# Unitarisation of representations and Maschke's theorem

## Conventions

Unless a problem states otherwise, $G$ is a finite group with $|G|$ elements and identity $e$. Vectors are columns in $\mathbb C^n$ with finite $n\ge 1$; in running text they are written $(x_1,x_2,\dots)$. A dagger denotes the conjugate transpose, $\mathsf T$ the transpose and $\mathbf 1$ the unit matrix. The standard inner product is $x^\dagger y$, with norm $\|x\|$.

- A **representation** assigns to each $R\in G$ an invertible $n\times n$ matrix $D(R)$ with $D(RS)=D(R)D(S)$. Hence $D(e)=\mathbf 1$ and $D(R^{-1})=D(R)^{-1}$. Its **character** is $\chi(R)=\operatorname{tr}D(R)$.
- Two representations are **equivalent** if one fixed invertible matrix $X$ turns every $D(R)$ into the corresponding matrix $X^{-1}D(R)X$ of the other.
- A subspace $W$ is **invariant** if $D(R)w\in W$ for all $w\in W$ and $R\in G$. A representation is **irreducible** (an irrep) if it has no invariant subspace besides $\{0\}$ and $\mathbb C^n$.
- A **complement** of $W$ is a subspace $W'$ such that every vector is a unique sum $w+w'$ with $w\in W$ and $w'\in W'$. We write $\mathbb C^n=W\oplus W'$.
- A Hermitian matrix $K$ is **positive definite** if $x^\dagger Kx>0$ for all $x\ne0$. It then defines an inner product $\langle x,y\rangle_K=x^\dagger Ky$. The matrix and its inner product are called **invariant** if $D(R)^\dagger KD(R)=K$ for all $R$.

## Problem 1. An invariant inner product

For a representation $D$ of $G$ define

$$H=\sum_{R\in G}D(R)^\dagger D(R). \tag{1}$$

Show that $H$ is Hermitian, positive definite and invariant.

**Solution.** Each term obeys $(D^\dagger D)^\dagger=D^\dagger D$, so the sum is Hermitian. For any vector $x$,

$$x^\dagger Hx=\sum_{R\in G}\|D(R)x\|^2\ \ge\ \|x\|^2,$$

because no term is negative and the term $R=e$ equals $\|x\|^2$. Thus $H$ is positive definite. Taking an eigenvector for $x$ shows that every eigenvalue of $H$ is at least 1.

For invariance, fix $S\in G$ and use the multiplication rule:

$$D(S)^\dagger HD(S)=\sum_{R\in G}\big[D(R)D(S)\big]^\dagger D(R)D(S)=\sum_{R\in G}D(RS)^\dagger D(RS).$$

The map $R\mapsto RS$ is a bijection of $G$, with inverse $R\mapsto RS^{-1}$. The last sum therefore contains the terms of (1) in another order, and

$$D(S)^\dagger HD(S)=H. \tag{2}$$

Equivalently, $\langle D(S)x,D(S)y\rangle_H=\langle x,y\rangle_H$: the group preserves lengths and angles measured with $H$.

## Problem 2. Unitarisation

Construct a positive definite square root $H^{1/2}$ and its inverse $H^{-1/2}$. Show that

$$U(R)=H^{1/2}D(R)H^{-1/2} \tag{3}$$

is a unitary representation with the same character as $D$.

**Solution.** By the spectral theorem for Hermitian matrices, $H=\sum_k\lambda_k\Pi_k$. Here the $\lambda_k$ are the distinct eigenvalues, and the Hermitian projectors $\Pi_k$ onto the eigenspaces obey $\Pi_k\Pi_l=\delta_{kl}\Pi_k$ and $\sum_k\Pi_k=\mathbf 1$. All $\lambda_k$ are positive by Problem 1, so we can take their positive roots and set

$$H^{\pm1/2}=\sum_k\lambda_k^{\pm1/2}\,\Pi_k. \tag{4}$$

These two matrices are Hermitian and positive definite. The projector rules give $H^{1/2}H^{1/2}=H$ and $H^{1/2}H^{-1/2}=\mathbf 1$.

In the product $U(R)U(S)$ the inner factors cancel and leave $U(RS)$, so $U$ is a representation equivalent to $D$. With (2),

$$U(R)^\dagger U(R)=H^{-1/2}\,D(R)^\dagger HD(R)\,H^{-1/2}=H^{-1/2}HH^{-1/2}=\mathbf 1.$$

A square matrix with this property is unitary. The trace is unchanged by a cyclic shift of factors, so $\operatorname{tr}U(R)=\chi(R)$.

**Every representation of a finite group on $\mathbb C^n$ is therefore equivalent to a unitary one.** The new coordinates are $x'=H^{1/2}x$, and in them the invariant product becomes the standard one: $\langle x,y\rangle_H=x'^\dagger y'$.

Two special cases follow from (1) and (4). If $D$ is already unitary, then $H=|G|\,\mathbf 1$ and $U=D$. If $D$ is real, then $H$ and its projectors are real, and the $U(R)$ are real orthogonal matrices.

## Problem 3. An invariant complement

Let $K$ be any invariant positive definite matrix, such as $H$. Let $W$ be an invariant subspace of dimension $m$ with $0<m<n$. Show that

$$W'=\{x:\ \langle w,x\rangle_K=0\ \text{for all }w\in W\}$$

is an invariant complement of $W$, and find the projector onto $W$ along $W'$.

**Solution.** Collect a basis of $W$ in the columns of an $n\times m$ matrix $B$. Then $x\in W'$ is equivalent to $B^\dagger Kx=0$. For a nonzero $c\in\mathbb C^m$ the vector $Bc$ is nonzero, so $c^\dagger B^\dagger KBc>0$. The $m\times m$ matrix $B^\dagger KB$ is thus positive definite and invertible, and we can define

$$P=B\,(B^\dagger KB)^{-1}B^\dagger K. \tag{5}$$

Multiplication gives $PB=B$ and $B^\dagger KP=B^\dagger K$. Now write any vector as

$$x=Px+(\mathbf 1-P)x.$$

The first part is a combination of the columns of $B$ and lies in $W$. The second part is annihilated by $B^\dagger K$ and lies in $W'$. A vector in both subspaces obeys $Px=x$ and $Px=0$, so it vanishes and the splitting is unique. Hence $\mathbb C^n=W\oplus W'$, and $P$ is the required projector.

To show that $W'$ is invariant, take $x\in W'$ and $w\in W$. Applying $D(R^{-1})$ to both arguments leaves the inner product unchanged:

$$\langle w,D(R)x\rangle_K=\langle D(R^{-1})w,\,x\rangle_K=0.$$

The last step holds because $D(R^{-1})w$ lies in $W$. So $D(R)x\in W'$. Since $D(R)$ keeps each of the two parts of a vector in its own subspace, it also commutes with the projector:

$$PD(R)=D(R)P. \tag{6}$$

## Problem 4. Maschke's theorem

(a) Show that every representation of a finite group on $\mathbb C^n$ is a direct sum of irreps.

(b) Show that finiteness cannot be dropped from the premises. Use the additive group of the integers $t$, with

$$D(t)=\begin{pmatrix}1&t\\0&1\end{pmatrix}.$$

**Solution.** (a) We use induction on $n$. A representation with $n=1$ is irreducible, since a line has no subspace besides $\{0\}$ and itself. Suppose the claim holds for all dimensions below $n$. If $D$ is irreducible, it is a sum with one term. Otherwise it has an invariant subspace $W$ with $0<\dim W<n$, and Problems 1 and 3 supply an invariant complement $W'$.

The restrictions of $D$ to $W$ and $W'$ are representations of $G$ of dimension below $n$. Each splits into irreps by the induction hypothesis, so

$$\mathbb C^n=W_1\oplus\dots\oplus W_r$$

with every $W_k$ invariant and irreducible. Let the columns of $X$ be a basis of $W_1$, followed by a basis of $W_2$, and so on. Then, with the same $X$ for all $R$,

$$X^{-1}D(R)X=D_1(R)\oplus\dots\oplus D_r(R), \tag{7}$$

where the right side is the block-diagonal matrix with irreducible blocks $D_k(R)$. This is **Maschke's theorem**. Problem 2, applied to each block, makes all blocks unitary. The trace of (7) shows that every character is a sum of irreducible characters.

(b) The matrices obey $D(t)D(t')=D(t+t')$ and leave the line through $(1,0)$ invariant. An invariant complement would be a second line of eigenvectors of $D(1)$. But $D(1)$ has the single eigenvalue 1, and $D(1)x=x$ forces $x_2=0$. The representation is thus reducible without being a direct sum of irreps.

The missing ingredient is the invariant inner product. The upper right entry of $D(1)^\dagger KD(1)=K$ reads $K_{11}+K_{12}=K_{12}$. This requires $K_{11}=0$, which a positive definite matrix cannot satisfy.

## Problem 5. The group $C_{3v}$ in the hexagonal basis of graphene

We model graphene as an ideal flat honeycomb net with lattice constant $a$. Its primitive vectors enclose the angle $2\pi/3$ and form the columns of a matrix $A$:

$$\mathbf a_1=a\,(1,0),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad A=a\begin{pmatrix}1&-\frac12\\0&\frac{\sqrt3}{2}\end{pmatrix}.$$

A point with hexagonal coordinates $x$ has the Cartesian position $Ax$. One sublattice consists of the integer columns, and the other is shifted by $\tau=(\tfrac23,\tfrac13)$.

Operations are active and leave the atom at the origin fixed. Let $C_3$ be the anticlockwise rotation by $2\pi/3$ about the normal of the sheet. Let $\sigma_1$ be the mirror that reverses the first Cartesian coordinate. Together with $e$, $C_3^2$, $\sigma_2=C_3\sigma_1$ and $\sigma_3=C_3^2\sigma_1$ they form $C_{3v}$.

Find the six matrices that act on $x$, check that they map the net onto itself, and decide which are unitary.

**Solution.** Column $j$ of $D(R)$ holds the hexagonal coordinates of the image of $\mathbf a_j$. If $O(R)$ is the Cartesian matrix of the operation in the plane, this means $D(R)=A^{-1}O(R)A$, so $D$ is a representation. The two generators act as

$$C_3:\ \mathbf a_1\mapsto\mathbf a_2,\quad \mathbf a_2\mapsto-\mathbf a_1-\mathbf a_2;\qquad \sigma_1:\ \mathbf a_1\mapsto-\mathbf a_1,\quad \mathbf a_2\mapsto\mathbf a_1+\mathbf a_2. \tag{8}$$

Their products give the remaining matrices.

| $R$ | $D(R)$ | $D(R)^\dagger D(R)$ | $\chi(R)$ |
|---|---|---|---|
| $e$ | $\begin{pmatrix}1&0\\0&1\end{pmatrix}$ | $\begin{pmatrix}1&0\\0&1\end{pmatrix}$ | $2$ |
| $C_3$ | $\begin{pmatrix}0&-1\\1&-1\end{pmatrix}$ | $\begin{pmatrix}1&-1\\-1&2\end{pmatrix}$ | $-1$ |
| $C_3^2$ | $\begin{pmatrix}-1&1\\-1&0\end{pmatrix}$ | $\begin{pmatrix}2&-1\\-1&1\end{pmatrix}$ | $-1$ |
| $\sigma_1$ | $\begin{pmatrix}-1&1\\0&1\end{pmatrix}$ | $\begin{pmatrix}1&-1\\-1&2\end{pmatrix}$ | $0$ |
| $\sigma_2$ | $\begin{pmatrix}0&-1\\-1&0\end{pmatrix}$ | $\begin{pmatrix}1&0\\0&1\end{pmatrix}$ | $0$ |
| $\sigma_3$ | $\begin{pmatrix}1&0\\1&-1\end{pmatrix}$ | $\begin{pmatrix}2&-1\\-1&1\end{pmatrix}$ | $0$ |

All six matrices have integer entries and determinant $\pm1$, so they map the first sublattice onto itself. Both generators send $\tau$ to $(-\tfrac13,\tfrac13)=\tau-(1,0)$, so the second sublattice is preserved too. The third column shows that $D(e)$ and $D(\sigma_2)$ are unitary and that the other four matrices are not.

## Problem 6. Unitarising the integer matrices

Compute $H$, $H^{\pm1/2}$ and $U(R)$ for the matrices of Problem 5. Relate the results to the geometry of the sheet.

**Solution.** Adding the third column of the table gives

$$H=\begin{pmatrix}8&-4\\-4&8\end{pmatrix}. \tag{9}$$

Its eigenvectors are $(1,1)$ with eigenvalue 4 and $(1,-1)$ with eigenvalue 12. The corresponding projectors are

$$\Pi_\pm=\frac12\begin{pmatrix}1&\pm1\\\pm1&1\end{pmatrix}.$$

Equation (4) gives $H^{1/2}=2\Pi_++2\sqrt3\,\Pi_-$, and the reciprocal coefficients give the inverse:

$$H^{1/2}=\begin{pmatrix}1+\sqrt3&1-\sqrt3\\1-\sqrt3&1+\sqrt3\end{pmatrix},\qquad H^{-1/2}=\frac1{4\sqrt3}\begin{pmatrix}\sqrt3+1&\sqrt3-1\\\sqrt3-1&\sqrt3+1\end{pmatrix}.$$

For the generators, (3) yields

$$U(C_3)=\begin{pmatrix}1-\sqrt3&-2\\1+\sqrt3&-2\end{pmatrix}H^{-1/2}=\frac12\begin{pmatrix}-1&-\sqrt3\\\sqrt3&-1\end{pmatrix},$$

$$U(\sigma_1)=\begin{pmatrix}-1-\sqrt3&2\\\sqrt3-1&2\end{pmatrix}H^{-1/2}=\frac12\begin{pmatrix}-\sqrt3&1\\1&\sqrt3\end{pmatrix}.$$

The others are $U(e)=\mathbf 1$, $U(C_3^2)=U(C_3)^{\mathsf T}$ and

$$U(\sigma_2)=\begin{pmatrix}0&-1\\-1&0\end{pmatrix},\qquad U(\sigma_3)=\frac12\begin{pmatrix}\sqrt3&1\\1&-\sqrt3\end{pmatrix}.$$

Each has orthonormal columns and the trace listed in the table.

The passage from $D$ to $U$ in (3) removes all stretching in the standard norm, as the plot shows for the squared length of the image of the unit vector $x=(\cos\theta,\sin\theta)$. The four non-unitary integer matrices give values between 0.382 and 2.62, depending on the direction, whereas every $U(R)$ gives 1. The mean over all six integer matrices is $x^\dagger Hx/6$, whose minimum $2/3$ and maximum $2$ lie along the eigenvectors of $H$, at $\theta=\pi/4$ and $\theta=3\pi/4$.

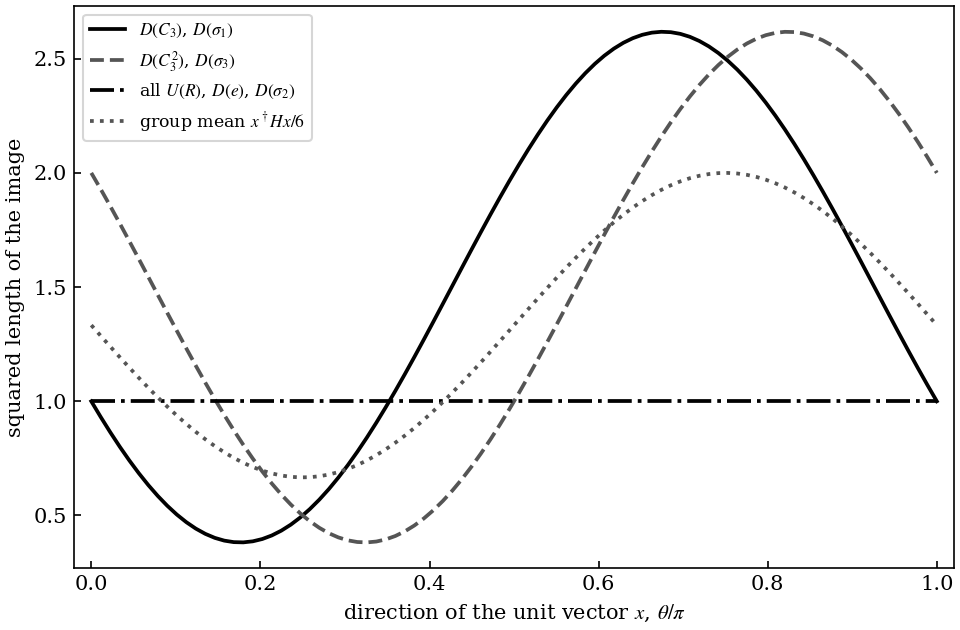

The scalar products $\mathbf a_i\cdot\mathbf a_j$ form the metric of the lattice,

$$A^{\mathsf T}A=a^2\begin{pmatrix}1&-\frac12\\-\frac12&1\end{pmatrix}=\frac{a^2}{8}H. \tag{10}$$

For real columns, $\langle x,y\rangle_H$ is therefore $8/a^2$ times the Euclidean scalar product of $Ax$ and $Ay$. The group sum has recovered the geometry of the sheet, up to scale, from the integer matrices.

By (10), the real matrix $Q=(a/\sqrt8)\,H^{1/2}A^{-1}$ obeys $Q^{\mathsf T}Q=\mathbf 1$. Its determinant is positive, so it is a rotation. Its first column is

$$\frac{1}{\sqrt8}\left(1+\sqrt3,\ 1-\sqrt3\right)=\left(\cos\frac{\pi}{12},\ -\sin\frac{\pi}{12}\right).$$

Inserting $D=A^{-1}OA$ into (3) gives $U(R)=QO(R)Q^{\mathsf T}$. The $U(R)$ are thus the Cartesian matrices in a frame whose axes are turned anticlockwise by 15° from the original ones.

## Problem 7. Invariant lines of the integer matrices

(a) Split $\mathbb C^2$ into irreps of the subgroup $\{e,\sigma_1\}$, starting from the invariant line $W$ through $(1,0)$. Can a primitive basis of the lattice achieve this splitting?

(b) Split $\mathbb C^2$ into irreps of the subgroup $\{e,C_3,C_3^2\}$.

(c) Decide whether $D$ is irreducible for the whole of $C_{3v}$.

**Solution.** The matrix (9) is invariant under every element of $C_{3v}$, so it serves as $K$ in Problem 3 for either subgroup.

(a) The mirror reverses $(1,0)$. The orthogonal complement of $W$ in the standard product is the line through $(0,1)$. It is not invariant, because $D(\sigma_1)$ sends $(0,1)$ to $(1,1)$.

Orthogonality with respect to $H$ instead requires $8x_1-4x_2=0$. Hence $W'$ is the line through $(1,2)$, a vector that $D(\sigma_1)$ leaves fixed. With $B$ the column $(1,0)$, equations (5) and (7) become

$$P=\begin{pmatrix}1&-\frac12\\0&0\end{pmatrix},\qquad X=\begin{pmatrix}1&1\\0&2\end{pmatrix},\qquad X^{-1}D(\sigma_1)X=\begin{pmatrix}-1&0\\0&1\end{pmatrix}.$$

Both $PD(\sigma_1)$ and $D(\sigma_1)P$ equal $-P$, in agreement with (6). In the standard product the two columns of $X$ enclose 63.4°. By (10), the vectors $\mathbf a_1$ and $\mathbf a_1+2\mathbf a_2$ that they describe are perpendicular in the sheet.

A primitive basis consists of two integer columns with determinant $\pm1$. The integer vectors on the two eigenlines are $k(1,0)$ and $l(1,2)$ with integers $k$ and $l$, and their determinant $2kl$ is even. No primitive basis diagonalises this mirror, so the splitting of the vector space does not carry over to the integer lattice.

(b) Put $\omega=\exp(2\pi i/3)$, so that $\omega^*=\omega^2$ and $1+\omega+\omega^2=0$. The vector $v_+=(1,-\omega)$ obeys $D(C_3)v_+=\omega v_+$ and spans an invariant line. For $v_-=(1,-\omega^*)$ we find

$$v_+^\dagger Hv_-=8\left(1+\omega^*+\omega^{*2}\right)=0.$$

So $v_-$ spans the invariant complement, and $D(C_3)v_-=\omega^*v_-$. In the basis $v_+,v_-$ the rotation is $\operatorname{diag}(\omega,\omega^*)$, a sum of two one-dimensional irreps.

(c) A line invariant under the whole group must be an eigenline of $D(\sigma_1)$, so by (a) it passes through $(1,0)$ or $(1,2)$. The matrix $D(C_3)$ sends these vectors to $(0,1)$ and $(-2,-1)$, and neither image is parallel to its original. There is no invariant line. The integer matrices therefore form a two-dimensional irrep of $C_{3v}$, which we label $E$.

## Problem 8. Reducing the tensors of the sheet

An in-plane tensor $\sum_{ij}T_{ij}\,\mathbf a_i\otimes\mathbf a_j$ transforms under the integer matrices as

$$T\mapsto D(R)\,T\,D(R)^{\mathsf T}.$$

This defines the four-dimensional representation $E\otimes E$ on the complex $2\times2$ matrices $T$. Reduce it to irreps and find all tensors that $C_{3v}$ leaves unchanged.

**Solution.** The matrix $Y=H^{1/2}TH^{1/2}$ transforms as $Y\mapsto UYU^{\mathsf T}$, with $U$ real and orthogonal. Hence

$$\langle T,T'\rangle=\operatorname{tr}(Y^\dagger Y')=\operatorname{tr}(T^\dagger HT'H)$$

is an invariant inner product, and Problem 3 applies to it.

Two invariant lines are spanned by

$$T_0=12H^{-1}=\begin{pmatrix}2&1\\1&2\end{pmatrix},\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

The first has $Y=12\cdot\mathbf 1$ and is unchanged by every operation; we label this irrep $A_1$. The second obeys $DJD^{\mathsf T}=(\det D)J$, so it is unchanged by the rotations and reversed by the mirrors; we label this irrep $A_2$.

The invariant complement of the plane spanned by $T_0$ and $J$ is fixed by

$$\langle T_0,T\rangle=12\operatorname{tr}(HT)=0,\qquad \langle J,T\rangle=(\det H)\,(T_{12}-T_{21})=0.$$

With (9), these conditions read $T_{12}=T_{21}=T_{11}+T_{22}$. A basis of their solutions is

$$F_1=\begin{pmatrix}1&1\\1&0\end{pmatrix},\qquad F_2=\begin{pmatrix}0&-1\\-1&-1\end{pmatrix}.$$

Multiplying out $DF_jD^{\mathsf T}$ for the generators gives

$$C_3:\ F_1\mapsto F_2,\quad F_2\mapsto-F_1-F_2;\qquad \sigma_1:\ F_1\mapsto-F_1,\quad F_2\mapsto F_1+F_2.$$

These are the rules (8), so the complement carries the integer matrices $D(R)$ themselves, which are irreducible by Problem 7. In the basis $T_0,J,F_1,F_2$ each operation has the block form $1\oplus\det D(R)\oplus D(R)$, that is,

$$E\otimes E=A_1\oplus A_2\oplus E.$$

A tensor is unchanged by the group if and only if each of its three parts is unchanged. Its $A_2$ part must vanish because the mirrors reverse it. Its $E$ part must vanish because a nonzero fixed vector would span an invariant line in an irrep of dimension two. The unchanged tensors are therefore the multiples of $T_0$. By (10), the Cartesian components of $T_0$ are

$$AT_0A^{\mathsf T}=\tfrac32\,a^2\,\mathbf 1,$$

so every in-plane tensor of second rank with the $C_{3v}$ symmetry of the honeycomb net is isotropic in the plane.